\section*{Problem 1: the noise of a weighting function}

An X-ray releases a charge $Q$ at $t=0$ onto an input node of total capacitance $C$. The leakage current $I$ flows onto the same node, and a voltage noise $e(t)$ sits in series with the amplifier input. I estimate $Q$ from the amplifier voltage $v(t)$ by
\begin{equation}
\hat Q=-C\int_{-T}^{T} w'(t)\,v(t)\,dt-I\int_{-T}^{T}w(t)\,dt ,
\label{eq:est}
\end{equation}
where $w$ is continuous and piecewise smooth, $w(0)=1$, and $w=0$ for $|t|\ge T$. What is the variance of $\hat Q$?

\textbf{Conventions.} Noise densities are two-sided: they extend over positive and negative frequencies $f$ in hertz. White series noise of density $a$ then has $\langle e(t)e(t')\rangle=a\,\delta(t-t')$. The parallel current noise has density $b$ and is independent of $e$. The node integrates all current without loss, no reset falls inside the window, and each charge arrives in a time short enough to count as a delta function.

\textbf{Solution.} The signal is a voltage step $Q/C$ at $t=0$. It contributes $-Q\int_0^T w'\,dt=Q\,w(0)=Q$, so the estimate is calibrated. A constant starting voltage drops out because $\int w'\,dt=0$. For the leakage, integration by parts turns the first term of \eqref{eq:est} into $\int w\,i\,dt$, whose mean is removed by the second term.

The series noise contributes $-C\int w'e\,dt$, with variance $aC^2\int w'^2dt$.

For the leakage I take carriers of charge $q$ that arrive independently at the mean rate $I/q$. The number in a short interval $dt$ is Poisson distributed, so its variance equals its mean $(I/q)\,dt$. Each carrier is weighted by $q\,w(t)$, and the intervals add up to $qI\int w^2dt$. Leakage therefore has
\begin{equation}
b=qI .
\label{eq:shot}
\end{equation}
The sum of both variances is the square of the equivalent noise charge, in charge squared:
\begin{equation}
\mathrm{ENC}^2=aC^2\int_{-T}^{T}w'^2\,dt+b\int_{-T}^{T}w^2\,dt .
\label{eq:enc}
\end{equation}

I check the convention in the frequency domain. With $W(f)=\int w\,e^{-2\pi i ft}dt$, Parseval's theorem gives
\begin{equation}
\mathrm{ENC}^2=\int_{-\infty}^{\infty}\left[b+aC^2(2\pi f)^2\right]|W(f)|^2\,df .
\end{equation}
For the trial function $w=e^{-|t|/\theta}$ on an unlimited window, $W=2\theta/[1+(2\pi f\theta)^2]$, and the integral is $b\theta+aC^2/\theta$. Equation \eqref{eq:enc} gives the same, since $\int w^2dt=\theta$ and $\int w'^2dt=1/\theta$.

The continuity of $w$ is forced by the series noise. If $w$ changes by $s$ within a time $\delta$, the Cauchy--Schwarz inequality gives a cost of at least $aC^2s^2/\delta$, which diverges as $\delta\to0$. A filter of finite width must therefore come down to zero at its edges continuously.

\section*{Problem 2: the best shape}

For fixed $T$, which $w$ minimises \eqref{eq:enc}? I don't want to assume that it is symmetric.

\textbf{Solution.} I measure time in units of
\begin{equation}
\tau_c=C\sqrt{a/b},\qquad x=t/\tau_c,\qquad X=T/\tau_c ,
\label{eq:tau}
\end{equation}
and write $w(t)=u(x)$. Both prefactors become equal, because $aC^2/\tau_c=b\tau_c=C\sqrt{ab}$:
\begin{equation}
\mathrm{ENC}^2=C\sqrt{ab}\;J[u],\qquad J[u]=\int_{-X}^{X}\left(u'^2+u^2\right)dx .
\label{eq:J}
\end{equation}

A stationary $u$ obeys $u''=u$ on each side of $x=0$. On the right side the solutions are $A\sinh(X-x)+B\cosh(X-x)$. The edge condition $u(X)=0$ gives $B=0$, and $u(0)=1$ gives $A=1/\sinh X$. The left side is its mirror image. My candidate is
\begin{equation}
u_0(x)=\frac{\sinh(X-|x|)}{\sinh X} .
\label{eq:u0}
\end{equation}

To show that it is the minimum, I write any other admissible function as $u_0+g$. Both functions meet the same conditions, so $g(0)=g(\pm X)=0$. The cross term on the right half is
\begin{equation}
2\int_0^X(u_0'g'+u_0g)\,dx=2\left[u_0'g\right]_0^X-2\int_0^X(u_0''-u_0)\,g\,dx=0 ,
\end{equation}
and the left half vanishes in the same way. The kink of $u_0$ at the origin does no harm, because $g$ is zero there. Hence
\begin{equation}
J[u_0+g]=J[u_0]+J[g]\ \ge\ J[u_0] ,
\label{eq:pyth}
\end{equation}
with equality if and only if $g=0$. The minimum is unique, and its symmetry is a result. In the original variables,
\begin{equation}
w(t)=\frac{\sinh[(T-|t|)/\tau_c]}{\sinh(T/\tau_c)},\qquad |t|\le T .
\label{eq:cusp}
\end{equation}

A time-invariant filter realises this with the impulse response $h(t)=w(T-t)$, read at the time $T$ after the event. This response vanishes for $t<0$, so it is causal.

\section*{Problem 3: the minimum noise and its two parts}

What is $\mathrm{ENC}^2$ for \eqref{eq:cusp}, how is it shared between series and parallel noise, and what does a wrong time constant cost?

\textbf{Solution.} The two integrals over the whole window are
\begin{equation}
\int_{-X}^{X}u_0'^2dx=\coth X+\frac{X}{\sinh^2X},\qquad
\int_{-X}^{X}u_0^2dx=\coth X-\frac{X}{\sinh^2X} .
\label{eq:parts}
\end{equation}
Their sum is $2\coth X$, which gives the result I was after:
\begin{equation}
\mathrm{ENC}^2_{\min}=2C\sqrt{ab}\,\coth\frac{T}{\tau_c} .
\label{eq:main}
\end{equation}
The series noise holds the fraction
\begin{equation}
p_s=\frac12\left(1+\frac{2X}{\sinh 2X}\right)
\label{eq:share}
\end{equation}
of it. This exceeds one half at every finite width and tends to one half as $X\to\infty$.

Now let the filter keep its form and its half-width $T$, but use a time constant $\tau$ in place of $\tau_c$. With $\kappa=T/\tau$, the two integrals of \eqref{eq:parts}, taken at $\kappa$, are rescaled by $\kappa/X$ and $X/\kappa$:
\begin{equation}
\frac{\mathrm{ENC}^2}{C\sqrt{ab}}=\left(\frac{\kappa}{X}+\frac{X}{\kappa}\right)\coth\kappa+\frac{\kappa^2/X-X}{\sinh^2\kappa} .
\label{eq:mis}
\end{equation}
At $\kappa=X$ this returns $2\coth X$, and by \eqref{eq:pyth} every other $\kappa$ gives more.

\section*{Problem 4: where the event belongs in the window}

Suppose the total width $2T$ is fixed, but the event may sit off centre, with a width $T-d$ on one side and $T+d$ on the other, $|d|<T$. Does an offset help?

\textbf{Solution.} The argument of Problem 2 holds for each side separately. A side of scaled width $Y$ contributes $C\sqrt{ab}\coth Y$. With $s=d/\tau_c$ the sum is
\begin{equation}
\coth(X-s)+\coth(X+s)=\frac{2\sinh 2X}{\cosh 2X-\cosh 2s} .
\label{eq:asym}
\end{equation}
The denominator is positive for $|s|<X$ and largest at $s=0$. The centred event therefore has the least noise, and \eqref{eq:main} is the minimum over all windows of total width $2T$.

\section*{Problem 5: short windows, long windows and the triangle}

How does \eqref{eq:main} behave in its two limits, and how much does it gain over the triangle $w=1-|t|/T$?

\textbf{Solution.} For $X\to\infty$ the filter becomes $e^{-|t|/\tau_c}$ and the noise reaches its lower bound $2C\sqrt{ab}$. To come within a factor $r>1$ of that bound in ENC, I need $\coth X=r^2$, or
\begin{equation}
X_r=\frac12\ln\frac{r^2+1}{r^2-1} .
\label{eq:Xr}
\end{equation}
For $r=$ 1.01 this is $X_r=$ 2.31.

For a fixed $T$ and a falling parallel noise, I rewrite \eqref{eq:main} as
\begin{equation}
\mathrm{ENC}^2_{\min}=\frac{2aC^2}{T}\,X\coth X .
\label{eq:floor}
\end{equation}
The derivative of $X\coth X$ is $(\sinh2X-2X)/(2\sinh^2X)>0$, and its limit at $X\to0$ is 1. Less leakage therefore lowers the noise, but not below the floor $2aC^2/T$ set by the series noise.

The triangle has $J=2/X+2X/3$. The expansion of the optimum is
\begin{equation}
2\coth X=\frac2X+\frac{2X}{3}-\frac{2X^3}{45}+\dots ,
\end{equation}
so the two filters agree in their first two orders, and the triangle loses $2X^3/45$ in the third. Over all widths the triangle is best at $X=\sqrt3$, where $J=4/\sqrt3$. There its ENC is 1.041 times that of the cusp of equal width, and 1.075 times that of the unlimited cusp.

\section*{Problem 6: the count rate sets the width}

X-rays arrive independently at a mean rate $n$. Which $T$ leaves a fraction $P$ of them undisturbed by neighbours?

\textbf{Solution.} By \eqref{eq:est}, a neighbour of charge $Q'$ at time $t$ adds $Q'w(t)$ to the reading. The filter \eqref{eq:cusp} is positive inside the window and zero outside, so a reading is clean if no neighbour falls within $|t|<T$. For Poisson arrivals the probability of this is $P=e^{-2nT}$, hence
\begin{equation}
T=\frac{1}{2n}\ln\frac1P .
\label{eq:T}
\end{equation}
$P$ depends on the total width $2T$ alone. By Problem 4, the centred window is then also the quietest one at a given clean fraction.

\section*{Problem 7: a cooled germanium detector with picoampere leakage}

I model a planar, fully depleted germanium slab of area 30 mm$^2$ and thickness 3 mm, with a leakage of 1 pA. The amplifier input adds an assumed capacitance of 1 pF. Its white series noise is that of an assumed resistance $R_n=$ 100 $\Omega$ at $\Theta=$ 100 K. The rate is 20 X-rays per millisecond, and a fraction $P=$ 0.9 of them shall be clean. What are the best filter and its noise, and what would a different leakage change?

\textbf{Solution.} For the static dielectric constant I take the compiled value 16.2 (300 K, Ioffe Institute), and I assume that it also holds in the cold slab. With a uniform field between the plates,
\begin{equation}
C=\frac{\varepsilon\varepsilon_0A}{d}+C_{\mathrm{amp}} .
\end{equation}
The slab has 1.43 pF, and the total is $C=$ 2.43 pF.

Nyquist's law in its classical form, for $hf\ll k_B\Theta$, gives the two-sided density $a=2k_B\Theta R_n$, which is 2.76 × 10⁻¹⁹ V$^2$/Hz. From \eqref{eq:shot}, $b=qI$ is 1.60 × 10⁻³¹ A$^2$/Hz. The time constant \eqref{eq:tau} is then $\tau_c=$ 3.20 $\mu$s.

The rate condition \eqref{eq:T} gives a half-width $T=$ 2.63 $\mu$s, so $X=$ 0.824. The filter is \eqref{eq:cusp} with these two times, and \eqref{eq:main} gives
\begin{equation}
\frac{\mathrm{ENC}}{q}=\frac1q\sqrt{2C\sqrt{ab}\,\coth X} ,
\end{equation}
which is 7.67 electrons r.m.s. By \eqref{eq:share}, the series noise holds a fraction 0.829 of the variance.

For an energy scale I assume $\epsilon=$ 3 eV per electron--hole pair and a Gaussian distribution of the noise. The electronic contribution to the line width is
\begin{equation}
\Delta E=2\sqrt{2\ln2}\;\epsilon\,\frac{\mathrm{ENC}}{q} ,
\end{equation}
or 54.2 eV full width at half maximum.

I repeat the calculation for a leakage ten times smaller and ten times larger. $T$ stays fixed, and $\tau_c$ is matched anew in each row:

\begin{center}
\begin{tabular}{cccc}
\hline
$I$ (pA) & $\tau_c$ ($\mu$s) & ENC (electrons) & $\Delta E$ (eV)\\
\hline
0.1 & 10.1 & 7.04 & 49.7\\
1 & 3.20 & 7.67 & 54.2\\
10 & 1.01 & 11.3 & 79.8\\
\hline
\end{tabular}
\end{center}

The floor \eqref{eq:floor} for vanishing leakage is 6.96 electrons. Going from 1 pA to 0.1 pA gains less than going from 10 pA to 1 pA, because the series noise in the fixed window remains.

The noise of the matched cusp levels off at the series-noise floor for small leakage and joins that of the unlimited cusp for large leakage. The figure shows the ENC against $I$, with $T=$ 2.63 $\mu$s, $C=$ 2.43 pF and the series noise density $a$ held fixed, and with $\tau_c$ matched at every leakage. The two limits cross at $T=\tau_c$, which here means a leakage of 1.47 pA.

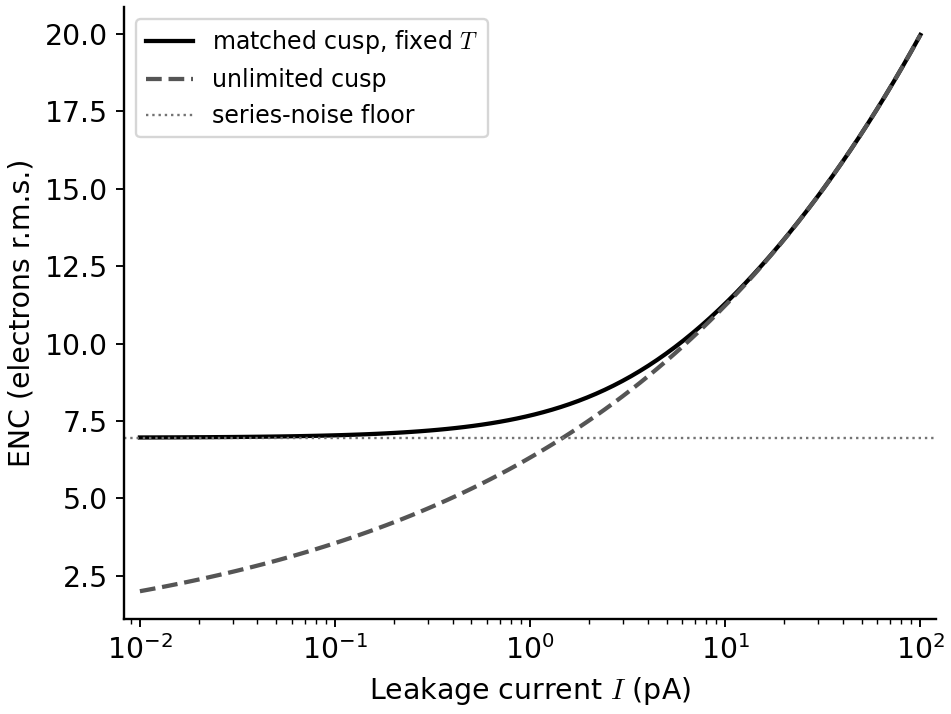

Three consequences follow for this model.

\begin{itemize}
\item \textbf{Triangle.} At the same $T$ and 1 pA, a triangular filter gives 7.705 electrons against 7.674 for the cusp. The difference is below one per cent, as the expansion in Problem 5 suggests for a short window.
\item \textbf{Mismatch.} If the leakage rises to 10 pA while the filter stays matched to 1 pA, \eqref{eq:mis} gives 12.2 electrons, against 11.3 after a new match.
\item \textbf{Wider window.} To come within the factor 1.01 of the unlimited cusp at 1 pA, \eqref{eq:Xr} asks for $T=$ 7.37 $\mu$s. The ENC falls to 6.38 electrons, and the clean fraction falls from 0.9 to 0.745.
\end{itemize}

All these numbers belong to the model with its assumed $C_{\mathrm{amp}}$, $R_n$ and $\epsilon$. They rest on white noise, on prompt charge arrival and on a uniform field in the slab.